# Three-moment π model of an interconnect load

A gate driving a wire sees the admittance at the wire's near end. The problems below replace that admittance by two capacitors and one resistor that reproduce its first three moments.

**Conventions.** Voltages and currents are Laplace transforms in $s$, with all capacitors uncharged at $t=0$. Current into the load is positive. The driving-point admittance is $Y(s)=I(s)/V(s)$. The loads have no dc path to ground, so

$$Y(s)=y_1s+y_2s^2+y_3s^3+y_4s^4+\dots$$

The moments $y_k$ are these Taylor coefficients, signs included. In the π circuit, $C_n$ connects the driven node to ground, $R_\pi$ joins the driven node to a far node, and $C_f$ connects the far node to ground.

## Problem 1: admittance of the open line

A uniform line of length $\ell$ has series resistance $r$ and capacitance to ground $c$ per unit length, and no inductance or leakage. Its far end is open. Find $Y(s)$ in terms of $R=r\ell$ and $C=c\ell$.

**Solution.** Let $z$ run from the driver to the open end. Ohm's law and charge conservation give

$$\frac{dV}{dz}=-rI,\qquad \frac{dI}{dz}=-scV .$$

Eliminating $I$ gives $V''=\kappa^2V$ with $\kappa^2=src$. The open end requires $I(\ell)=0$, hence $V'(\ell)=0$, and

$$V(z)=V(0)\,\frac{\cosh\kappa(\ell-z)}{\cosh\kappa\ell}.$$

The input current is $I(0)=-V'(0)/r=(\kappa/r)\tanh(\kappa\ell)\,V(0)$. With $x=\kappa\ell=\sqrt{sRC}$,

$$Y(s)=\frac{x\tanh x}{R}.$$

This expression is even in $x$, so either branch of the square root gives the same $Y$.

## Problem 2: from moments to a π circuit

Find the π circuit whose first three moments are given numbers $y_1,y_2,y_3$, with $y_2$ and $y_3$ nonzero.

**Solution.** The near capacitor is in parallel with the series pair $R_\pi$, $C_f$:

$$Y_\pi(s)=sC_n+\frac{sC_f}{1+sR_\pi C_f}.$$

Expanding the fraction as a geometric series gives

$$y_1=C_n+C_f,\qquad y_2=-R_\pi C_f^2,\qquad y_3=R_\pi^2C_f^3 .$$

In $y_2^2/y_3$ the resistance cancels and one power of $C_f$ remains. In $y_3^2/y_2^3$ the capacitance cancels and $-R_\pi$ remains. Therefore

$$\boxed{C_f=\frac{y_2^2}{y_3},\qquad R_\pi=-\frac{y_3^2}{y_2^3},\qquad C_n=y_1-\frac{y_2^2}{y_3}}$$

Each step fixes one element, so the solution is unique.

## Problem 3: signs of the elements

A load consists of parallel branches. Branch $k$ is a capacitor $c_k>0$ in series with a resistor $\tau_k/c_k\ge0$, and at least one $\tau_k$ is positive. Show that its π model has $C_f>0$, $R_\pi>0$ and $C_n\ge0$.

**Solution.** Branch $k$ has admittance $sc_k/(1+s\tau_k)$. Summing the expansions of a finite number of branches gives

$$y_1=\sum_k c_k,\qquad y_2=-\sum_k c_k\tau_k,\qquad y_3=\sum_k c_k\tau_k^2 .$$

Thus $y_2<0$ and $y_3>0$, which makes $C_f$ and $R_\pi$ positive. For the near capacitor, collect the products in pairs:

$$y_1y_3-y_2^2=\sum_{j<k}c_jc_k(\tau_j-\tau_k)^2\ge0 .$$

Dividing by $y_3$ gives $C_n\ge0$. Equality requires all $\tau_k$ to be equal; the load then acts as one resistor in series with one capacitor.

## Problem 4: the uniform line

Apply Problem 2 to the line of Problem 1, and find the first moment in which the line and its π model differ.

**Solution.** Insert $\tanh x=x+a_3x^3+a_5x^5+a_7x^7+\dots$ into $(\tanh x)'=1-\tanh^2x$ and compare powers:

- $3a_3=-1$, so $a_3=-1/3$.
- $5a_5=-2a_3$, so $a_5=2/15$.
- $7a_7=-(a_3^2+2a_5)$, so $a_7=-17/315$.

Since $x^2=sRC$, the admittance $x\tanh x/R$ has the moments

$$y_1=C,\quad y_2=-\frac{RC^2}{3},\quad y_3=\frac{2R^2C^3}{15},\quad y_4=-\frac{17R^3C^4}{315}.$$

The formulas of Problem 2 then give

$$C_f=\frac{R^2C^4/9}{2R^2C^3/15}=\frac{5C}{6},\qquad R_\pi=\frac{4R^4C^6/225}{R^3C^6/27}=\frac{12R}{25},\qquad C_n=\frac{C}{6}.$$

The fourth moment of the π circuit is $-R_\pi^3C_f^4=-4R^3C^4/75$, which is $84/85$ of the line's value. Hence

$$Y_\pi(s)-Y(s)=\frac{R^3C^4}{1575}\,s^4+O(s^5).$$

## Problem 5: a wire of 500 µm

An open uniform metal wire is 500 µm long. The model assumes a resistance of 0.4 Ω/µm and a capacitance of 0.2 fF/µm. Find the π elements, and compare the two admittances at 5 GHz.

**Solution.** The totals are $R=r\ell=$ 200 Ω and $C=c\ell=$ 100 fF, with $RC=$ 20 ps.

| Element | Formula | Value |
|---|---|---|
| Near capacitor $C_n$ | $C/6$ | 16.7 fF |
| Resistor $R_\pi$ | $12R/25$ | 96 Ω |
| Far capacitor $C_f$ | $5C/6$ | 83.3 fF |

For the comparison, set $\sigma=sRC$. Dividing each admittance by $sC$ gives

$$\frac{Y}{sC}=\frac{\tanh\sqrt\sigma}{\sqrt\sigma},\qquad \frac{Y_\pi}{sC}=\frac16+\frac{5/6}{1+2\sigma/5}.$$

At the stated frequency $\sigma=i\omega RC$ with $\omega RC=$ 0.628. The relative difference $|Y_\pi/Y-1|$ is 0.0152 percent.

The open line and its π model are compared in the plot by the magnitude of their admittances, divided by $\omega C$, as the frequency varies at fixed $R=$ 200 Ω and $C=$ 100 fF. The curves coincide to the eye at 5 GHz and separate at much higher frequencies. There the π model levels off at $C_n/C=1/6$, while the line's curve keeps falling.

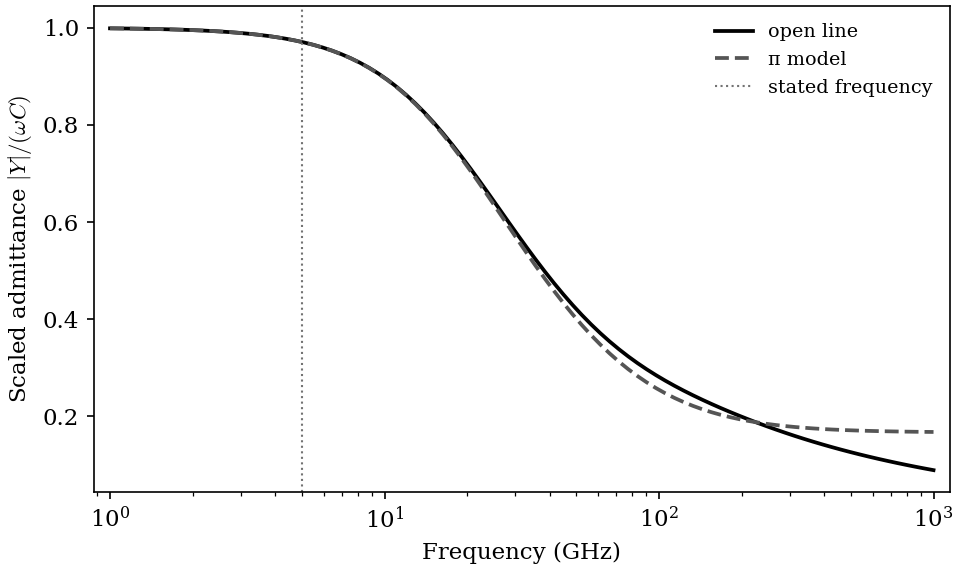

## Problem 6: the gate drives this wire

Represent the gate by an ideal voltage step of height $V_0$ behind an assumed linear resistance $R_d=$ 200 Ω. When does the driven node of the π model reach $V_0/2$? Compare with a single capacitor $C$ as load.

**Solution.** The voltage divider gives $V(s)=V_0/\{s[1+R_dY_\pi(s)]\}$. With $\rho=R_d/R$ and $\sigma=sRC$,

$$\frac{1}{1+R_dY_\pi}=\frac{1+2\sigma/5}{1+(\rho+2/5)\sigma+\rho\sigma^2/15}.$$

Write the denominator as $(1+\theta_+\sigma)(1+\theta_-\sigma)$. The scaled time constants are

$$\theta_\pm=\frac12\left[\rho+\frac25\pm\sqrt{\left(\rho+\frac25\right)^2-\frac{4\rho}{15}}\,\right].$$

They are the roots of $P(\theta)=\theta^2-(\rho+2/5)\theta+\rho/15$. Since $P(2/5)=-\rho/3<0$, both roots are real and $\theta_-<2/5<\theta_+$. Their product $\rho/15$ is positive, so both are positive. Partial fractions give, with $\theta=t/(RC)$,

$$\frac{v(t)}{V_0}=1-\frac{\theta_+-2/5}{\theta_+-\theta_-}\,e^{-\theta/\theta_+}-\frac{2/5-\theta_-}{\theta_+-\theta_-}\,e^{-\theta/\theta_-}.$$

Both exponentials have positive weights, so $v$ rises steadily and crosses $V_0/2$ once. Here $\theta_+=$ 1.35 and $\theta_-=$ 0.0494, and the crossing comes at

$t_{1/2}=$ 10.2 ps.

A single capacitor $C$ gives $v/V_0=1-e^{-t/(R_dC)}$ and crosses at $R_dC\ln2=$ 13.9 ps, which is later.

The π model contains the reason. Its far node obeys $R_\pi C_f\,dv_f/dt=v-v_f$. Because $v$ rises from zero, $v_f$ lags behind it, and the stored charge $C_nv+C_fv_f$ is less than $Cv$. The wire resistance thus shields part of the capacitance from the gate during the transition.